Dear Anna,

The conductivity area that your MgB₂ film loses at finite frequency when it becomes superconducting fixes its London penetration depth $\lambda$:

$$\int_{0^+}^{\infty}\left[\sigma_{1n}(\omega)-\sigma_{1s}(\omega)\right]d\omega=\frac{\pi}{2\mu_0\lambda^2}.$$

This is the Ferrell–Glover–Tinkham sum rule. Below I derive it and then solve a model with two gaps and two levels per band, in which both sides can be computed separately.

**Conventions.** Units are SI, $\omega$ is the angular frequency, fields vary as $e^{-i\omega t}$, and $\sigma=\sigma_1+i\sigma_2$. The subscripts $n$ and $s$ mean normal and superconducting. The elementary charge $e$ is positive. The response is taken to be linear, isotropic and local.

## The general statement

The first London equation, $\partial j/\partial t=E/(\mu_0\lambda^2)$, gives

$$\sigma(\omega)=\frac{i}{\mu_0\lambda^2\,\omega}.$$

Causality requires $\omega\to\omega+i\eta$ with $\eta\to0^+$. The real part then becomes

$$\frac{1}{\mu_0\lambda^2}\,\frac{\eta}{\omega^2+\eta^2}\;\to\;\frac{\pi}{\mu_0\lambda^2}\,\delta(\omega).$$

Half of this peak lies at positive frequency, so the condensate contributes $\pi/(2\mu_0\lambda^2)$ to an integral over the half line.

The total area follows from the Kramers–Kronig relation

$$\sigma_2(\omega)=\frac{2\omega}{\pi}\,P\!\int_0^\infty\frac{\sigma_1(\omega')}{\omega^2-\omega'^2}\,d\omega' .$$

Suppose that far above all absorption the carriers respond as free masses, $\sigma\to iD/\omega$, with $D=\sum_i n_ie^2/m_i$ summed over the bands. In that limit the right-hand side becomes $(2/\pi\omega)\int_0^\infty\sigma_1\,d\omega'$, and therefore

$$\int_0^\infty\sigma_1\,d\omega=\frac{\pi D}{2}.$$

A Drude curve $D\tau/(1+\omega^2\tau^2)$ has this area for every scattering time $\tau$.

Two premises complete the proof: $D$ is the same in both states, and the normal state has no delta function at $\omega=0$. The full area $\pi D/2$ then lies at finite frequency in the normal state. In the superconductor $\pi/(2\mu_0\lambda^2)$ of it sits at zero, and the difference is the missing area.

## Two levels per band

Consider a volume $V$ of film. In it, each band $i=1,2$ has two real orbitals at energies $\pm\xi_i$ from the chemical potential, and two electrons. In the normal ground state both electrons occupy the lower orbital. One absorption line at $\hbar\omega=2\xi_i$ thus stands for the whole normal absorption of the band.

Pairing with a real gap $\Delta_i$ couples each orbital's spin-up and spin-down states. In the basis $(c_{a\uparrow},c_{b\uparrow},c^\dagger_{a\downarrow},c^\dagger_{b\downarrow})$, where $a$ is the upper orbital and $b$ the lower, the Hamiltonian and current matrices of one band are

$$h=\xi\,\tau_zs_z+\Delta\,\tau_x,\qquad J=j\,s_y .$$

The Pauli matrices $\tau$ act on particle and hole, and $s$ on the two orbitals. The current connects the orbitals through $s_y$ because the momentum matrix element between real orbitals is imaginary. The model has no current matrix elements between bands.

A uniform vector potential $A$ adds $-AJ+\tfrac12 D_iVA^2$ to the energy operator of each band, with the fixed coefficient $D_i=2e^2/(m_iV)$ of two carriers of mass $m_i$. I let the transition carry the full oscillator strength of each electron, which sets $j_i^2=e^2\xi_i/m_i$.

### First side: the absorption

I drop the band index for the moment. The two terms of $h$ anticommute, so $h^2=E^2$ with

$$E=\sqrt{\xi^2+\Delta^2}.$$

The eigenvalues are $\pm E$, each twice. In the ground state the negative ones are filled, and every excitation created by $J$ has energy $2E$. With the projectors $P_\pm=\tfrac12(1\pm h/E)$, the summed transition strength is

$$S=\mathrm{tr}\,(P_+JP_-J)=\frac{2j^2\xi^2}{E^2}.$$

The Kubo formula for excitations of energy $\hbar\Omega$ reads

$$\sigma(\omega)=\frac{i}{\omega}\left[D-\frac{w\,\Omega^2}{\Omega^2-\omega^2}\right]=\frac{i(D-w)}{\omega}+\frac{i\,w\,\omega}{\omega^2-\Omega^2},\qquad w=\frac{2S}{V\hbar\Omega}.$$

With $\omega\to\omega+i\eta$, the last term gives $\sigma_1$ a line at $\Omega$ of area $\pi w/2$. Inserting $\hbar\Omega=2E$ and $j^2=e^2\xi/m$ yields

$$w_s=D\left(\frac{\xi}{E}\right)^3,\qquad w_n=D .$$

The second value is the first one at $\Delta=0$. The missing area of the two bands is therefore

$$\mathcal A=\frac{\pi}{2}\sum_{i}D_i f_i,\qquad f_i=1-\left(\frac{\xi_i}{E_i}\right)^3 .$$

### Second side: the screening

Now leave the absorption aside and compute $\lambda$ from the ground-state energy in a static $A$. With $\alpha=jA$, the matrix $h-\alpha s_y$ has the eigenvalues $\pm\sqrt{\xi^2+(\Delta+\alpha)^2}$ and $\pm\sqrt{\xi^2+(\Delta-\alpha)^2}$. Filling the negative ones gives, for one band,

$$U(A)=\tfrac12DVA^2-\sqrt{\xi^2+(\Delta+\alpha)^2}-\sqrt{\xi^2+(\Delta-\alpha)^2}.$$

The current density is $-V^{-1}\,dU/dA$. To first order in $A$ it equals $-KA$, with

$$K=\frac1V\frac{d^2U}{dA^2}\bigg|_{A=0}=D-\frac{2j^2\xi^2}{VE^3}=D\left[1-\left(\frac{\xi}{E}\right)^3\right].$$

The gap may be held fixed here. The matrix $h$ and the pair operators of the orbitals contain $s_z$ and the unit matrix but no $s_y$. A trace with a single $s_y$ therefore vanishes, and the pair amplitudes do not respond to $A$ at first order.

For a local response in the London gauge, the curl of $\mathbf j=-(K_1+K_2)\mathbf A$ combined with Ampère's law gives $\nabla^2\mathbf B=\mu_0(K_1+K_2)\mathbf B$. Hence

$$\frac{1}{\mu_0\lambda^2}=K_1+K_2=\sum_iD_if_i .$$

Comparison with $\mathcal A$ gives $\mathcal A=\pi/(2\mu_0\lambda^2)$ for all values of $\xi_i$, $\Delta_i$ and $m_i$.

## Numbers

The MgB₂ crystal enters through its cell volume, $V_c=\tfrac{\sqrt3}{2}a^2c$. The compiled lattice constants at 300 K are $a=$ 3.0834 Å and $c=$ 3.5213 Å (listed by Loa, 2002), which give $V_c=$ 29.0 Å³.

All other parameters are assumed. The volume $V$ contains 20 cells. The masses are 1 and 0.5 electron masses for bands 1 and 2, and the values of $\xi_i$ and $\Delta_i$ stand in the first two rows of the table. The results below therefore belong to the model.

| Quantity | Band 1 | Band 2 |
|---|---:|---:|
| $\xi_i$ (meV), assumed | 5 | 10 |
| $\Delta_i$ (meV), assumed | 7 | 2 |
| Normal line, $2\xi_i$ (meV) | 10.0 | 20.0 |
| Superconducting line, $2E_i$ (meV) | 17.2 | 20.4 |
| Share of the normal area | 0.333 | 0.667 |
| Fraction lost, $f_i$ | 0.804 | 0.0571 |
| Share of the missing area | 0.876 | 0.124 |

The missing area is $\mathcal A=$ 1.401 × 10²⁰ Ω⁻¹ m⁻¹ s⁻¹. The screening calculation gives $\lambda=$ 94.44 nm, and from it $\pi/(2\mu_0\lambda^2)=$ 1.401 × 10²⁰ Ω⁻¹ m⁻¹ s⁻¹.

Band 2 holds the larger part of the normal area but supplies the smaller part of the condensate. The reason is the ratio $\Delta_i/\xi_i$. For $\Delta\ll\xi$ the leading term is $f\approx3\Delta^2/(2\xi^2)$, while for $\Delta\gg\xi$ the fraction tends to 1.

The lost fraction $f$ first follows its quadratic leading term, then bends away below it and levels off towards 1. Both are plotted against $\Delta/\xi$, the only parameter on which $f$ depends, with vertical lines at the assumed ratios 1.4 for band 1 and 0.20 for band 2. Band 2 lies where the leading term is still close to the full result, band 1 where the curve is already flattening.

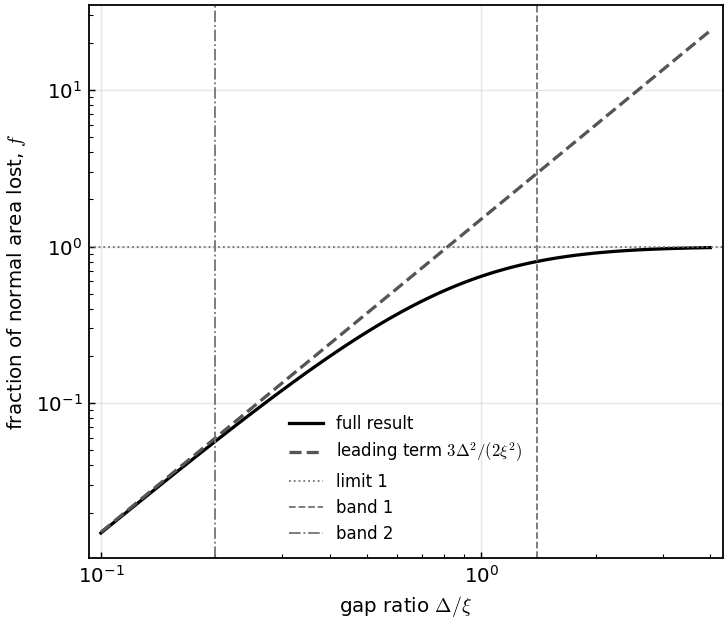

## Where to stop integrating

A measured spectrum ends at some $\omega_c$. In the model, the area difference up to $\omega_c$ changes in steps. Each normal line adds its area at $2\xi_i$, and the superconducting line returns part of it at $2E_i$. If the truncated area is inserted into the sum rule, an apparent depth $\lambda_c$ results:

| Range of $\hbar\omega_c$ (meV) | Area difference | $\lambda_c$ (nm) |
|---|---|---:|
| 10.0 to 17.2 | $\tfrac{\pi}{2}D_1$ | 90.5 |
| 17.2 to 20.0 | $\tfrac{\pi}{2}D_1f_1$ | 101 |
| 20.0 to 20.4 | $\tfrac{\pi}{2}(D_1f_1+D_2)$ | 54.0 |
| above 20.4 | $\tfrac{\pi}{2}(D_1f_1+D_2f_2)$ | 94.4 |

Twice the larger gap is 14.0 meV, which falls in the first row. In this model a cut-off there comes too early: band 1 has lost its normal line, but its superconducting line has not yet been counted. The sum is complete above the highest superconducting line, $2E_2$.

## Model and general statement compared

The model meets the premises of the general proof in a visible way. The coefficient $D_i$ of the $A^2$ term does not depend on $\Delta_i$, so the total area is conserved. At $\Delta_i=0$ the curvature $K_i$ vanishes, so the normal state has no delta function. Locality connects $K_1+K_2$ to $\lambda$.

If the total areas differed, being $\pi D_n/2$ in the normal state and $\pi D_s/2$ in the superconductor, the same bookkeeping would give

$$\int_{0^+}^{\infty}(\sigma_{1n}-\sigma_{1s})\,d\omega=\frac{\pi}{2}\left[\frac{1}{\mu_0\lambda^2}+D_n-D_s\right].$$

An area and an independently measured $\lambda$ together therefore determine $D_n-D_s$, provided the normal state has no delta function.

Three consequences matter for your analysis:

1. **Frequency variable.** If you integrate over $\nu=\omega/2\pi$, the right-hand side is $1/(4\mu_0\lambda^2)$. If you integrate over photon energy $\hbar\omega$, it is $\pi\hbar/(2\mu_0\lambda^2)$.
2. **Half of the peak.** The delta function has weight $\pi/(\mu_0\lambda^2)$ on the full frequency axis. Equating the half-line area to this full weight makes the inferred $\lambda$ too large by a factor $\sqrt2$.
3. **Two gaps, one number.** The complete missing area gives the sum $K_1+K_2$. Dividing it between the bands requires more information, which in the model comes from the positions and areas of the separate lines.

Yours,
Jonas